\section*{Coverage of Si(100) by randomly nucleated pyramids}

Silicate caps land at random on an etching Si(100) surface. Each one that lands on bare floor starts a pyramid, and the pyramids spread and come to overlap. The aim is the fraction of the wafer's projected area that they cover after a time $t$. At each ``Predict'' prompt, write down your own answer before reading on.

\subsection*{Premises and conventions}

Let $\mathbf r=(x,y)$ be a position in the wafer plane, with the $x$ and $y$ axes parallel to the edges of the pyramid bases. Height $z$ is positive upwards, and the initial surface is $z=0$. The derivation uses these premises.

\begin{enumerate}
\item At $t=0$ the surface is a flat (100) floor without caps. Exposed floor recedes vertically at the constant rate $R_{100}$.
\item A cap is a point mask. One that lands on the floor becomes the apex of a square pyramid with four planar facets. Each facet makes the angle $A$ with the (100) plane, where $0<A<\pi/2$. Facets, edges and apex do not dissolve, and all pyramids have the same orientation.
\item Caps arrive as a Poisson process with constant rate $J$ per projected area and per time. Arrivals in disjoint regions of position and time are independent. A cap that lands on a facet changes nothing, because the facet is already inert.
\item Every cap survives until the time $t$ at which coverage is evaluated.
\item The points considered lie farther from the wafer edge than the largest pyramid half-width.
\end{enumerate}

``Covered'' means that the surface at $\mathbf r$ is a pyramid facet and not the (100) floor. The covered fraction $X(t)$ is the expected fraction of projected area in that state.

\subsection*{Step 1: one pyramid}

\textbf{Predict.} A cap lands on the floor at time $t'$. Its apex stays where it is while the floor sinks. How does the half-width of the base depend on time?

At time $t$ the floor lies a height $R_{100}(t-t')$ below the apex. Take a vertical section through the apex, perpendicular to one base edge. The height and the half-width $w$ are the legs of a right triangle with base angle $A$, so
\begin{equation}
\tan A=\frac{R_{100}(t-t')}{w}.
\end{equation}
Solving for $w$ gives
\begin{equation}
w(t,t')=v\,(t-t'),\qquad v=R_{100}\cot A .
\label{eq:w}
\end{equation}
The half-width is measured from the centre perpendicularly to an edge. The full edge is $2w$, and the base area is
\begin{equation}
a(t,t')=(2w)^2=4v^2(t-t')^2 .
\label{eq:a}
\end{equation}

The facets stand still while their base line moves outwards. The motion of the base line comes from the sinking floor, which uncovers more of each facet.

For silicon with $\{111\}$ facets, $A$ follows from cubic geometry. It is the angle between the normals $[001]$ and $[111]$:
\begin{equation}
\cos A=\frac{1}{\sqrt3},\qquad \tan A=\sqrt2,\qquad \cot^2A=\frac12 .
\label{eq:angle}
\end{equation}
The derivation keeps $A$ general until the illustration.

\subsection*{Step 2: a test for being covered}

The base is a square, so distance is best measured by the larger of the two coordinate differences:
\begin{equation}
d(\mathbf r,\mathbf r')=\max\left(|x-x'|,\,|y-y'|\right).
\end{equation}
The points with $d(\mathbf r,\mathbf r')\le w$ form a square of half-width $w$ centred at $\mathbf r'$. A cap that landed on the floor at $(\mathbf r',t')$ therefore covers $\mathbf r$ at time $t$ when
\begin{equation}
d(\mathbf r,\mathbf r')\le v(t-t') .
\label{eq:cover}
\end{equation}

\textbf{Predict.} Some caps land on existing facets and start no pyramid. Must they be removed from the count before coverage can be calculated?

They need not be. Suppose cap 2 lands at $(\mathbf r_2,t_2)$ on a facet of a pyramid started by cap 1 at $(\mathbf r_1,t_1)$. Then \eqref{eq:cover} held at the landing:
\begin{equation}
d(\mathbf r_2,\mathbf r_1)\le v(t_2-t_1).
\end{equation}
Give cap 2 a fictitious pyramid that grows by the same law. Any point $\mathbf r$ inside its base at a later time $t$ satisfies $d(\mathbf r,\mathbf r_2)\le v(t-t_2)$. The triangle inequality for $d$ then gives
\begin{align}
d(\mathbf r,\mathbf r_1)&\le d(\mathbf r,\mathbf r_2)+d(\mathbf r_2,\mathbf r_1)\nonumber\\
&\le v(t-t_2)+v(t_2-t_1)=v(t-t_1).
\end{align}
So $\mathbf r$ is already covered by the real pyramid of cap 1. The fictitious base stays inside the real one, and including it leaves the covered area unchanged.

This gives a simple rule: $\mathbf r$ is bare at time $t$ if and only if no arrival at all, on floor or facet, satisfies \eqref{eq:cover}. The rule matters because all arrivals together form a Poisson process, whereas the successful ones depend on where earlier pyramids stand.

\subsection*{Step 3: count the dangerous arrivals}

Fix the observation point $\mathbf r$ and the time $t$, and look backwards. At an earlier time $t'$, the arrivals that would cover $\mathbf r$ by time $t$ lie in a square centred at $\mathbf r$ with half-width $v(t-t')$. Its area is the $a(t,t')$ of \eqref{eq:a}, because $d$ is symmetric in its two arguments.

\textbf{Predict.} What shape do these squares form when they are stacked along the time axis, and which power of $t$ will its volume have?

The squares shrink linearly to a point at $t'=t$. They form a pyramid in the space $(x,y,t')$, with base area $4v^2t^2$ and height $t$, so the volume grows as $t^3$. The expected number of arrivals inside it is
\begin{align}
m(t)&=J\int_0^t a(t,t')\,dt'
=4Jv^2\int_0^t(t-t')^2\,dt'\nonumber\\
&=4Jv^2\left[-\frac{(t-t')^3}{3}\right]_{t'=0}^{t'=t}
=\frac43Jv^2t^3 .
\label{eq:m}
\end{align}

The same volume can be found in the other order, by integrating over time first. An arrival at distance $d$ from $\mathbf r$ counts if it comes before $t-d/v$. The square ring between $d$ and $d+\mathrm{d}d$ has the area $8d\,\mathrm{d}d$, since the square of half-width $d$ has the area $4d^2$. Hence
\begin{equation}
m(t)=J\int_0^{vt}8d\left(t-\frac dv\right)\mathrm{d}d
=8J\left(\frac{v^2t^3}{2}-\frac{v^2t^3}{3}\right)=\frac43Jv^2t^3,
\end{equation}
in agreement with \eqref{eq:m}.

There is a second reading of $m$. It is the sum of all base areas per unit wafer area, with overlaps counted repeatedly and fictitious pyramids included. This sum can exceed 1, so it cannot itself be the covered fraction.

\subsection*{Step 4: from expected number to probability}

\textbf{Predict.} The expected number of covering arrivals is $m$. What is the probability that there are none?

Divide the space-time pyramid into $n$ cells, each with the expected number $m/n$. For large $n$ a cell is empty with probability $1-m/n$, up to terms that vanish faster than $1/n$. The cells are independent by premise 3, so their probabilities multiply:
\begin{equation}
P_{\text{bare}}=\lim_{n\to\infty}\left(1-\frac mn\right)^n=e^{-m}.
\label{eq:void}
\end{equation}
The premises are the same at every interior point, so the expected bare fraction of the area equals this probability. With \eqref{eq:m} and $v=R_{100}\cot A$, the covered fraction is
\begin{equation}
\boxed{X(t)=1-\exp\left(-\frac43\,J\,R_{100}^2\cot^2\!A\;t^3\right)}
\label{eq:X}
\end{equation}
For $\{111\}$ facets, \eqref{eq:angle} turns the prefactor $\frac43\cot^2A$ into $\frac23$.

The units agree: $J$ has the dimension of $1/(\text{length}^2\,\text{time})$, and $R_{100}^2t^3$ has the dimension of $\text{length}^2\,\text{time}$.

\subsection*{Step 5: what the formula says about the process}

\textbf{Predict.} Does coverage rise fastest at the start, at the end or in between?

Differentiating \eqref{eq:X} gives
\begin{equation}
\frac{dX}{dt}=4Jv^2t^2\,e^{-m(t)}=4Jv^2t^2\,(1-X).
\label{eq:rate}
\end{equation}
The factor $t^2$ makes the rate vanish at the start, when there are no base edges to advance. The factor $1-X$ suppresses it late, when little floor remains. The maximum lies where the logarithmic derivative of the rate is zero:
\begin{equation}
\frac2t-4Jv^2t^2=0
\quad\Longrightarrow\quad
t_*=\left(\frac{1}{2Jv^2}\right)^{1/3}.
\label{eq:tstar}
\end{equation}
Inserting $t_*$ into \eqref{eq:m} gives $m(t_*)=\frac23$. The coverage at the steepest rise is thus $1-e^{-2/3}$, whatever the values of $J$, $R_{100}$ and $A$.

Equation \eqref{eq:X} can also be solved for the time that a target coverage $X$ requires:
\begin{equation}
t_X=\left[\frac{3}{4Jv^2}\ln\frac{1}{1-X}\right]^{1/3}.
\label{eq:tX}
\end{equation}

\textbf{Predict.} How many pyramids are there per unit area? Is it $Jt$?

It is fewer, because a cap must find bare floor to start a pyramid. At time $t'$ the floor occupies the expected fraction $e^{-m(t')}$. New arrivals are independent of the past, so the expected density of started pyramids is
\begin{equation}
N(t)=J\int_0^t e^{-m(t')}\,dt' .
\label{eq:N}
\end{equation}
None of these apexes is buried later. Apex $i$ has the height $-R_{100}t_i$, and the facet of pyramid $j$ at the position of apex $i$ has the height $-R_{100}t_j-d_{ij}\tan A$, where $d_{ij}$ is their distance. Burial would require
\begin{equation}
-R_{100}t_j-d_{ij}\tan A>-R_{100}t_i
\quad\Longleftrightarrow\quad
d_{ij}<v(t_i-t_j).
\end{equation}
By \eqref{eq:cover}, cap $i$ would then have landed inside the base of pyramid $j$ and started nothing. So $N(t)$ is also the density of visible apexes.

As long as premise 4 holds, $N$ approaches a finite limit. Write $k=\frac43Jv^2$ and substitute $s=kt'^3$, so that $dt'=\frac13k^{-1/3}s^{-2/3}ds$:
\begin{equation}
N_\infty=J\int_0^\infty e^{-kt'^3}dt'
=\frac{J}{3k^{1/3}}\int_0^\infty s^{-2/3}e^{-s}\,ds
=\frac{J\,\Gamma(4/3)}{k^{1/3}} .
\label{eq:Ninf}
\end{equation}
The last step uses $\frac13\Gamma(\frac13)=\Gamma(\frac43)$.

\subsection*{Step 6: from an expected fraction to one wafer}

Equation \eqref{eq:X} is an expectation. How far can the covered fraction $F$ of one inspected window of area $S$ stray from it?

\textbf{Predict.} How far apart must two points be for their states to be independent?

The arrivals that can cover a point by time $t$ lie within the distance $vt$ of it. Two points with $d>2vt$ therefore depend on disjoint sets of arrivals, and their covariance is zero. For closer points the covariance is at most the variance of a single point, $X(1-X)$, by the Cauchy--Schwarz inequality. The closer points around a given one fill a square of half-width $2vt$ and area $16v^2t^2$. Averaging the covariance over all pairs of points in the window gives
\begin{equation}
\operatorname{Var}F\le\frac{16v^2t^2}{S}\,X(1-X).
\label{eq:var}
\end{equation}
At fixed $t$ the bound falls as $1/S$, so the measured fraction converges to $X$ as the window grows.

\subsection*{Illustration: silicate redeposition in an aged NaOH bath}

Consider a model of an aged NaOH texturing bath in which dissolved silicate redeposits on Si(100) as small, persistent caps. The assumed floor etch rate is $R_{100}=$ 8 nm/s, and the assumed cap arrival rate is $J=$ 2500 cm$^{-2}$\,s$^{-1}$. The wafer is etched for 1200 s. The facets are $\{111\}$ planes, so \eqref{eq:angle} gives $A=$ 54.74 degrees. All results below belong to this model.

\textbf{The oldest pyramid.} By \eqref{eq:w}, the base edge advances at $v=$ 5.66 nm/s. A pyramid started at $t'=0$ reaches a half-width of 6.79 $\mu$m and a height of 9.60 $\mu$m.

\textbf{Predict.} The summed base area per wafer area comes out larger than 1. Is the wafer fully covered?

\textbf{Coverage.} Equation \eqref{eq:m} gives $m=$ 1.84. Overlap leaves the bare fraction $e^{-m}=$ 0.158, so the covered fraction is
\[
X=1-e^{-m}=\text{0.842} .
\]
The wafer is not fully covered, although the summed area exceeds its own.

The summed base area $m$ and the covered fraction $X$ nearly coincide early in the etch, then separate as overlap grows. Both are plotted against the etching time $t$ for $\{111\}$ facets, with $R_{100}=$ 8 nm/s and $J=$ 2500 cm$^{-2}$\,s$^{-1}$ held fixed. The summed area passes the whole wafer area at 979 s, while the covered fraction stays below 1.

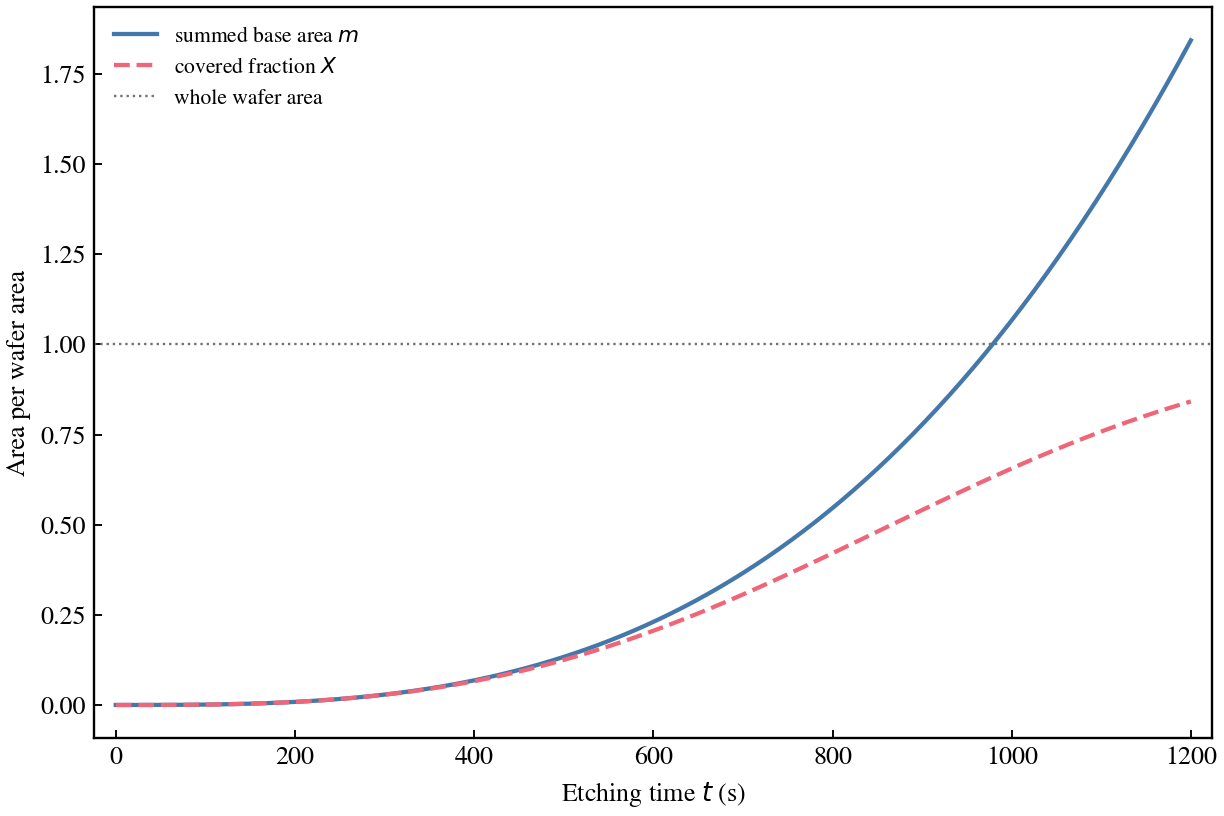

\textbf{Course of the process.} Coverage rises fastest at $t_*=$ 855 s, where it equals 0.487. For a target coverage of 0.95, \eqref{eq:tX} requires 1410 s, provided that the caps survive that long.

\textbf{Pyramid count.} By the end of the etch, 3.00 × 10⁶ caps have arrived per cm$^2$. Equation \eqref{eq:N} gives 2.12 × 10⁶ pyramids per cm$^2$, which is the fraction 0.706 of the arrivals. The limit from \eqref{eq:Ninf} is 2.18 × 10⁶ per cm$^2$.

\textbf{Scatter.} For an inspected window of 1 cm$^2$, \eqref{eq:var} bounds the standard deviation of the covered fraction by 9.9 × 10⁻⁴. In this model, the etched surface therefore has an expected pyramid coverage of 84.2 percent.